# PUND subtraction and the relaxed remanent polarisation

Two identical positive voltage pulses, P and U, follow a negative preset pulse. Their charges $Q_P$ and $Q_U$ on a capacitor of area $A$ obey

$$\frac{Q_P-Q_U}{A}=2\,(P_r-\Delta P_{rel})+\frac1A\int_0^{t_e}\left(I_{L,P}-I_{L,U}\right)dt .$$

Here $P_r$ is the remanent polarisation at the moment the voltage returns to zero, $\Delta P_{rel}$ is the part that back-switches during the delay between pulses, and $I_L$ is the leakage current. The integral runs over the measuring window. The premises come first, then the derivation, then a double-loop film in which $Q_P$ and $Q_U$ nearly coincide.

## 1. Conventions and premises

**Geometry and signs.** The film is uniform, has thickness $d$ and lies between ideal parallel electrodes; fringing fields are left out. $V$ is the voltage of the top electrode against the bottom one. Current $I$ is positive when it flows into the top electrode. Field, displacement and polarisation are positive when they point from top to bottom, so the field is $E=V/d$.

**Displacement.** The film holds no free space charge. The displacement $D$ is then uniform and equals the free charge per area on the top electrode. It is split as

$$D=D_{rev}(V)+P,\qquad D_{rev}(0)=0 .$$

$D_{rev}$ is a single-valued function of the instantaneous voltage and may be nonlinear. $P$ is the remainder and carries the history. At $V=0$ the split gives $P=D$, so a polarisation read at zero voltage does not depend on how the split was chosen.

**Current.** Charge conservation at the top electrode gives

$$I=A\frac{dD}{dt}+I_L .$$

The leakage current $I_L$ vanishes at $V=0$.

**Pulses.** The order is preset, delay, P, delay, U. The P and U pulses have the same shape $V(t)\ge 0$ for $0\le t\le t_p$, with $V(0)=V(t_p)=0$; $t$ restarts at the beginning of each pulse. The preset pulse is $-V(t)$. Both delays last $t_d$, with the electrodes held at $V=0$.

**Window.** Charge is integrated from $t=0$ to $t=t_e\le t_p$, with the same $t_e$ for both pulses. Current that flows during the delays is not counted.

**Erasure.** From some time $t_s\le t_e$ within a pulse, the internal state no longer depends on the state at the start of that pulse.

**Symmetry.** Reversing the sign of the applied voltage and of the initial polarisation pattern reverses $P(t)$. This is the meaning of a symmetric loop here.

## 2. Charge of one pulse

Integrate the current over the window and divide by the area. With $q=Q/A$,

$$q=\int_0^{t_e}\frac{dD}{dt}\,dt+\frac1A\int_0^{t_e}I_L\,dt .$$

The first integrand is a total derivative. Since $V(0)=0$ and $D_{rev}(0)=0$,

$$q=D_{rev}\big(V(t_e)\big)+P(t_e)-P(0)+\frac1A\int_0^{t_e}I_L\,dt .$$

The path between the end points has dropped out of the first three terms. It remains in the leakage term.

## 3. Subtraction

Write this equation for P and for U and subtract. Both windows end at the same voltage, so the reversible terms are equal and cancel:

$$q_P-q_U=\big[P_U(0)-P_P(0)\big]+\big[P_P(t_e)-P_U(t_e)\big]+\delta q_L ,$$

$$\delta q_L=\frac1A\int_0^{t_e}\left(I_{L,P}-I_{L,U}\right)dt .$$

The subscript on $P(t)$ names the pulse. Three differences remain: starting states, end states and leakage.

For a window that covers the whole pulse, $V(t_e)=0$ and the reversible term vanishes in each charge separately. For a window that ends at the top of the pulse, it cancels because the two amplitudes are equal.

## 4. The end states

By the erasure premise the internal states in P and U agree at $t_s$. The same voltage drives them afterwards, so they agree at $t_e$ too:

$$P_P(t_e)=P_U(t_e).$$

A simple switching law shows what erasure demands. At constant voltage let $P$ approach a saturated value $P_s$ with time constant $\tau_s$:

$$\frac{dP}{dt}=\frac{P_s-P}{\tau_s}\quad\Rightarrow\quad P(t)=P_s-\big[P_s-P(0)\big]e^{-t/\tau_s}.$$

Subtract the solutions for the two starting states:

$$P_P(t)-P_U(t)=\big[P_P(0)-P_U(0)\big]e^{-t/\tau_s}.$$

Put this into the first two brackets of Section 3:

$$\big[P_U(0)-P_P(0)\big]\left(1-e^{-t_e/\tau_s}\right).$$

Incomplete switching therefore lowers the difference by the factor in parentheses. Erasure is the limit $t_e/\tau_s\to\infty$, in which the factor becomes one.

## 5. The starting states

Follow the polarisation through the sequence.

1. When the preset pulse has returned to zero voltage, $P=-P_r$.
2. During the delay the magnitude falls by $\Delta P_{rel}$. The P pulse starts from
$$P_P(0)=-(P_r-\Delta P_{rel}).$$
3. The P pulse erases the earlier state. By symmetry it leaves the mirror image of the state left by the preset pulse, so $P=+P_r$ at its end.
4. The second delay is as long as the first. By symmetry the same magnitude is lost, and the U pulse starts from
$$P_U(0)=+(P_r-\Delta P_{rel}).$$

Define the relaxed remanent polarisation $P_r^*=P_r-\Delta P_{rel}$. The difference of starting states is

$$P_U(0)-P_P(0)=2P_r^* .$$

With equal end states this gives

$$\boxed{\,q_P-q_U=2P_r^*+\delta q_L=2(P_r-\Delta P_{rel})+\delta q_L\,}$$

The factor 2 counts two relaxed states of opposite sign. The loss $\Delta P_{rel}$ enters twice as well: it makes the P charge smaller and the U charge larger.

**Without symmetry.** Let the relaxed states after a negative and a positive pulse be $P_-$ and $P_+$. Erasure alone gives

$$q_P-q_U=P_+-P_-+\delta q_L .$$

The subtraction fixes the separation of the two states. Their mean $(P_++P_-)/2$ does not appear and cannot be found from it.

## 6. What each charge contains

Two windows are compared for the symmetric loop. The first ends at the top of the pulse, where $V=V_0$ and $P=P_s$. The second covers the whole pulse and ends at $V=0$ and $P=P_r$. Section 2 gives, with leakage omitted:

| Window | $q_P$ | $q_U$ | $q_P-q_U$ |
|---|---|---|---|
| to the top | $D_{rev}(V_0)+P_s+P_r^*$ | $D_{rev}(V_0)+P_s-P_r^*$ | $2P_r^*$ |
| whole pulse | $2P_r-\Delta P_{rel}$ | $\Delta P_{rel}$ | $2P_r^*$ |

The whole-pulse entries follow from $P_r+P_r^*$ and $P_r-P_r^*$. Two consequences:

- The difference is the same in both windows, although the separate charges are not.
- The whole-pulse sum is $q_P+q_U=2P_r$. Once leakage has been removed, sum and difference together yield $P_r$ and $\Delta P_{rel}$.

**Counting the delay.** Now let each window begin at the end of the preceding pulse, so that it includes the delay. At $V=0$ there is no leakage, and the reversible displacement stays zero. The counted current is that of back-switching. It adds $+\Delta P_{rel}$ to $q_P$ and $-\Delta P_{rel}$ to $q_U$. The difference becomes

$$2P_r^*+2\Delta P_{rel}=2P_r$$

apart from $\delta q_L$. A window that opens with the pulse thus measures the relaxed value; one that includes the delay measures the unrelaxed value.

## 7. Leakage

Call leakage history-independent if $I_L(t)$ is fixed by the voltage applied since the start of the present pulse. The P and U pulses have the same $V(t)$. Then $I_{L,P}(t)=I_{L,U}(t)$ at every $t$, and $\delta q_L=0$ whatever the size of the leakage.

If leakage does depend on earlier pulses or on the polarisation state, $\delta q_L$ need not vanish. The value inferred for the relaxed remanence is then

$$\frac{q_P-q_U}{2}=P_r^*+\frac{\delta q_L}{2}.$$

**Ohmic example.** Take a trapezoidal pulse with rise time $t_r$, plateau time $t_{pl}$, fall time $t_r$ and amplitude $V_0$. Let the leakage current density be $j_PV(t)/V_0$ in P and $j_UV(t)/V_0$ in U, with constant $j_P$ and $j_U$. The rise contributes the area of a triangle and the plateau that of a rectangle:

$$\frac1{V_0}\int_0^{t_r+t_{pl}}V\,dt=t_{pl}+\frac{t_r}{2}.$$

For a window that ends with the plateau,

$$\delta q_L=(j_P-j_U)\left(t_{pl}+\frac{t_r}{2}\right).$$

For the whole pulse the fall adds a second triangle, and the bracket becomes $t_{pl}+t_r$.

If $j_P>j_U$, the error is positive and the remanence is overestimated. With erasure complete and $j_P$, $j_U$ and $P_r^*$ independent of $t_{pl}$, the difference $q_P-q_U$ is linear in $t_{pl}$ with slope $j_P-j_U$. A straight line through data at several plateau times, continued to $t_{pl}=-t_r/2$, gives $2P_r^*$ for the window that ends with the plateau.

## 8. A film with a double loop

An antiferroelectric-like film is modelled by many equal regions. Each is polar up, nonpolar or polar down. The fractions are $n_+$, $n_0$ and $n_-$, with $n_++n_0+n_-=1$, and

$$P=P_s\,(n_+-n_-).$$

**Plateau.** At $+V_0$ every region that is not up turns up at the rate $1/\tau_s$. Then

$$\frac{dn_+}{dt}=\frac{1-n_+}{\tau_s},\qquad \frac{dn_-}{dt}=-\frac{n_-}{\tau_s}.$$

Subtracting and multiplying by $P_s$ gives

$$\frac{dP}{dt}=\frac{P_s(1-n_++n_-)}{\tau_s}=\frac{P_s-P}{\tau_s}.$$

This is the law of Section 4. During the rise, $P$ is taken to keep its starting value.

**Fall.** A fraction $1-f$ of the regions returns to the nonpolar state before the voltage reaches zero. The fraction $f$ is still up at that moment, so

$$P_r=fP_s .$$

**Delay.** At $V=0$ the remaining polar regions become nonpolar with lifetime $\tau$. Integrating their rate over the delay gives

$$\Delta P_{rel}=\int_0^{t_d}\frac{fP_s}{\tau}e^{-t/\tau}dt=fP_s\left(1-e^{-t_d/\tau}\right),\qquad P_r^*=fP_s\,e^{-t_d/\tau}.$$

Negative pulses act as the mirror image, so the symmetry premise holds.

**Contrast.** For the window to the top and without leakage, the table of Section 6 gives

$$\kappa=\frac{q_P-q_U}{q_P+q_U}=\frac{P_r^*}{D_{rev}(V_0)+P_s}.$$

A small $f$ or a long delay makes $\kappa$ small: P and U nearly coincide. This does not mean that little polarisation moves. During U the polarisation rises by $P_s-P_r^*$, which tends to the full $P_s$ as $P_r^*\to0$. Near-coincidence says that the starting polarisations differ by little compared with $D_{rev}(V_0)+P_s$.

**Error at small contrast.** Let the leakage difference be a fraction $\lambda$ of the leakage-free sum $q_P+q_U$. Its ratio to the wanted signal is

$$\frac{\delta q_L}{2P_r^*}=\frac{\lambda}{\kappa}.$$

Division by $\kappa$ magnifies a fixed fractional mismatch as the two charges approach each other.

## 9. Numerical illustration: antiferroelectric-like ZrO$_2$

A model capacitor stands for the film. Its thickness is set to $d=$ 10 nm. The pulses have $V_0=$ 3 V, $t_r=$ 100 ns and $t_{pl}=$ 1000 ns, and the delay is $t_d=$ 1 ms. The window ends with the plateau.

The film parameters are all assumed:

- linear reversible response with relative permittivity $\varepsilon_r=$ 30;
- $P_s=$ 0.15 C/m², retained fraction $f=$ 0.1;
- switching time $\tau_s=$ 50 ns, lifetime at zero voltage $\tau=$ 0.5 ms;
- plateau leakage $j_P=$ 2000 A/m² and $j_U=$ 1600 A/m².

**Erasure.** The memory of the starting state left at the end of the plateau is $e^{-t_{pl}/\tau_s}=$ 2.06 × 10⁻⁹. The end states are therefore set equal.

**Reversible charge.**

$$D_{rev}(V_0)=\frac{\varepsilon_0\varepsilon_rV_0}{d}$$

equals 0.07969 C/m².

**Remanence.** At the end of the fall, $P_r=fP_s=$ 0.01500 C/m². The delay removes $\Delta P_{rel}=$ 0.01297 C/m² and leaves $P_r^*=$ 0.00203 C/m².

**Pulse charges.** The leakage terms are $j_P(t_{pl}+t_r/2)$ and $j_U(t_{pl}+t_r/2)$.

| Quantity | P (C/m²) | U (C/m²) | P − U (C/m²) |
|---|---|---|---|
| reversible | 0.07969 | 0.07969 | 0 |
| hysteretic | 0.15203 | 0.14797 | 0.00406 |
| leakage | 0.00210 | 0.00168 | 0.00042 |
| total | 0.23382 | 0.22934 | 0.00448 |

The total charges differ by 2.0 % of the U charge. The leakage-free contrast is $\kappa=$ 0.88 %.

**Reading the difference.** Half the measured difference is 0.00224 C/m², whereas $P_r^*$ is 0.00203 C/m². The leakage mismatch is $\lambda=$ 0.091 % of the leakage-free sum, yet it raises the inferred relaxed remanence by $\lambda/\kappa=$ 10 %.

Including the delays in the windows would give a difference of 0.03042 C/m², leakage mismatch included. In this model the near-coincidence of P and U thus reflects both the small fraction of regions that stay polar at zero voltage and the relaxation of that fraction before the next pulse.

How long may the delay be before the difference $q_P-q_U$ no longer measures the relaxed remanence? The plot varies both delays $t_d$ together and keeps the pulses, the film parameters and the leakage densities at the values above, with $\tau=$ 0.5 ms and $f=$ 0.1. The signal $2P_r^*$ falls exponentially and drops below the constant leakage mismatch $\delta q_L$ at $t_d=$ 2.1 ms, so the measured difference bends away from it towards $\delta q_L$, while the difference with the delays included stays constant.

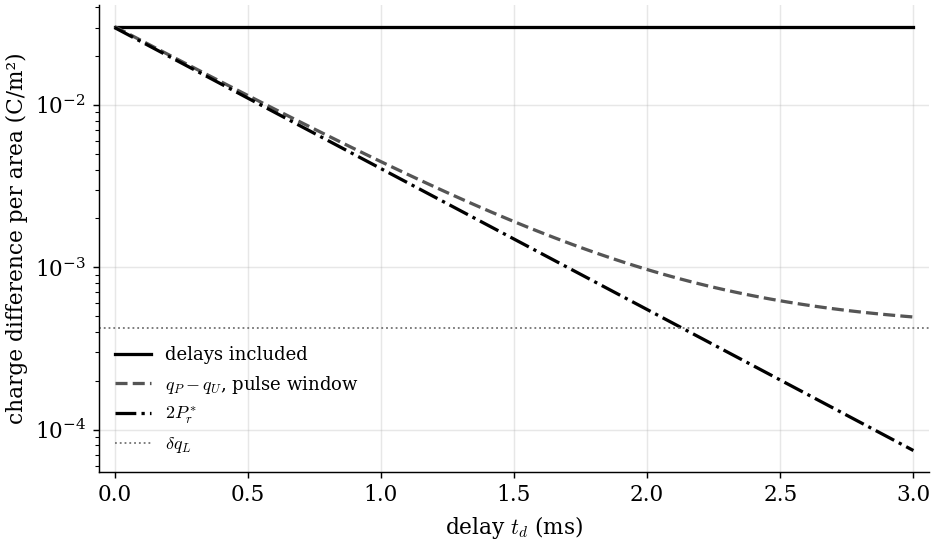

